# How often can a localized hole be treated as spread out?

Remove an electron from a doubly charged tin-oxo cage in a film, and the energy needed depends on where the hole is left. Spreading the hole evenly over the cage removes that dependence and gives a one-line formula:

$$S=k\left[\frac{Q}{b}-\frac{Q}{R}-\frac{1}{2a}\left(1-\frac{1}{\epsilon_f}\right)\right].$$

Here $S$ is the ionization energy relative to a comparable bond without the potential of the cage's net charge, and $k=1.44$ eV nm. The cage is a shell of charge $Q=2$ and radius $b$. Two singly charged anions sit on opposite sides at $R=0.60$ nm from the centre, inside a spherical cavity of radius $a=0.80$ nm. The surrounding film responds to the hole with optical permittivity $\epsilon_f=2.5$.

For what share of hole directions is this formula good enough?

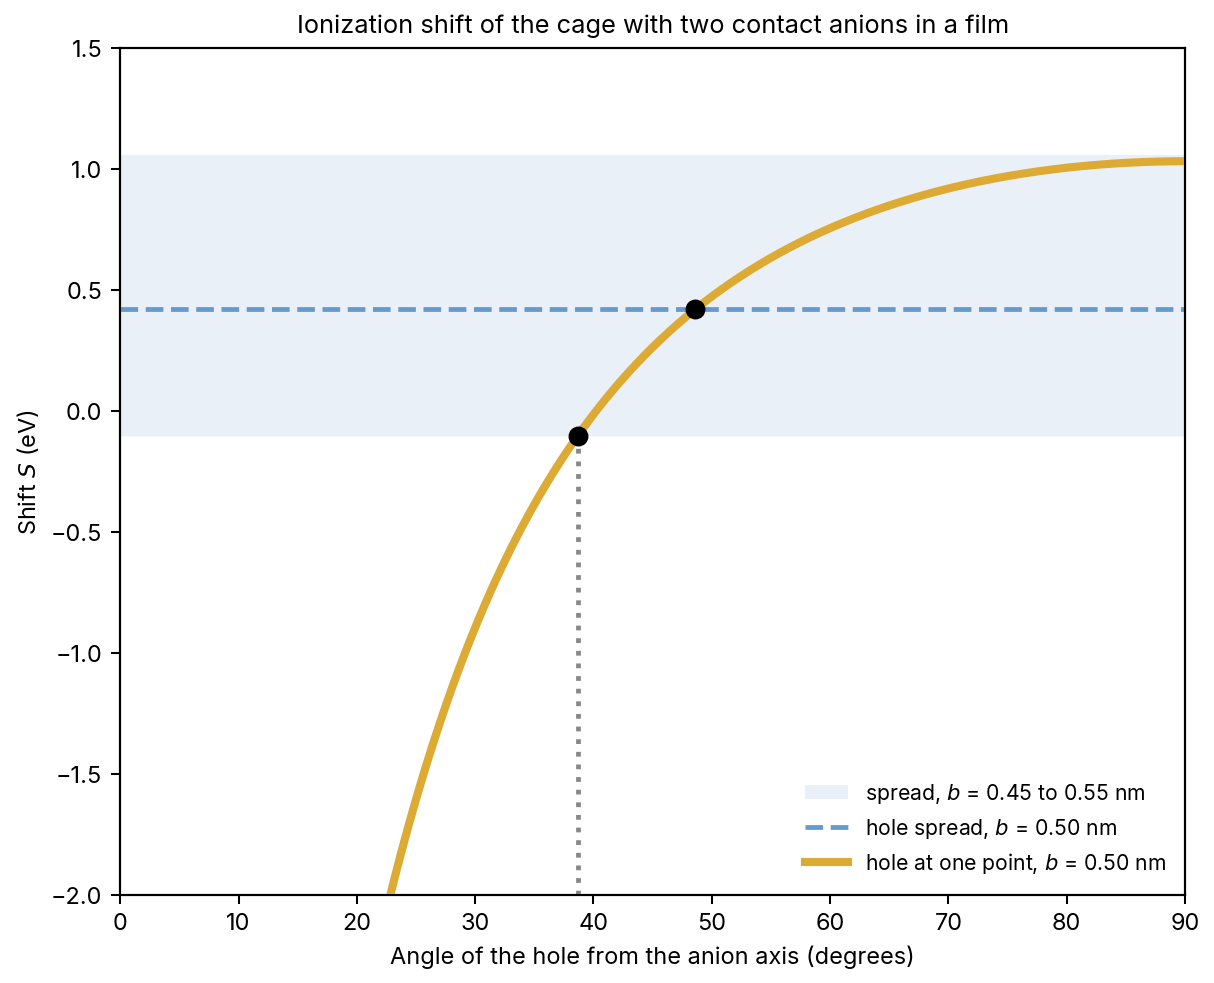

## Choosing a tolerance

The dashed line is the formula at $b=0.50$ nm. The yellow curve comes from the same electrostatic model, but with the hole at one point on the shell. The blue band shows how far the formula moves when $b$ changes by 0.05 nm either way, a reasonable doubt for a real cage treated as a sphere.

That suggests a criterion: accept the formula where the yellow curve lies inside the band. There, locating the hole matters no more than that doubt about the radius.

## From an angle to a share of directions

The curve enters the band at the lower black dot. Follow the dotted line down: the angle is $39^\circ\pm1^\circ$. Then follow the curve to the right-hand edge and check its height against the top of the band. It does not leave again.

Angles beyond $90^\circ$ mirror those shown, because the two anions are equivalent. The accepted directions therefore form a belt around the cage, between two caps that face the anions. On a sphere, a belt from $\theta$ to $180^\circ-\theta$ covers a fraction $\cos\theta$ of the surface:

$$f=\cos 39^\circ=0.78\pm0.01.$$

The rejected angles fill more than two fifths of the horizontal axis but only 22% of the sphere, since circles close to the anion axis are small.

The same reading gives a distance. At the entry point, the hole and the nearer anion are separated by

$$d=\sqrt{0.50^2+0.60^2-2(0.50)(0.60)\cos39^\circ}=0.38\pm0.01\ \text{nm}.$$

For this geometry, the formula passes the test when the hole is at least that far from both anions. Closer in, the attraction of the nearer anion pulls the curve down steeply.

## A stricter test

Suppose the result must be good to 0.25 eV. Mark that distance above and below the dashed line, and read where the yellow curve passes through both levels: about $43^\circ$ and $56^\circ$, each to $\pm1^\circ$. The accepted share is now

$$f_{0.25}=\cos43^\circ-\cos56^\circ=0.17\pm0.03,$$

where the uncertainty allows both reading errors to add.

The belt has split into two narrow rings, one on each side of the equator. Directions near $90^\circ$, farthest from the anions, now fail: there the formula gives too small a shift. The upper black dot marks the exact agreement inside each ring, where the weaker pull of the anions on a hole at that angle is balanced by the film's stronger response to a localized charge and the other polarization terms.

## The range to quote

| Required accuracy | Accepted angles, up to $90^\circ$ | Share of all directions |
|---|---:|---:|
| Inside the radius band | $39^\circ$ to $90^\circ$ | $0.78\pm0.01$ |
| Within 0.25 eV | $43^\circ$ to $56^\circ$ | $0.17\pm0.03$ |

For a shell radius of 0.50 nm and a hole somewhere outside the two caps, quote $S$ as roughly $-0.1$ to $+1.0$ eV: the heights of the yellow curve at the lower dot and at the right-hand edge. This range covers the hole's position only. Changing the radius moves the yellow curve too, so if both are unknown the range is wider than the band. If a quarter of an electronvolt matters, find the hole first.

The uncertainties in the table cover reading only. The shares count directions equally; they are not probabilities of finding the hole there, which depend on the cage's bonds and orbitals. Close to the axis the yellow curve itself becomes unreliable, because an anion that near is no longer well described as a point charge.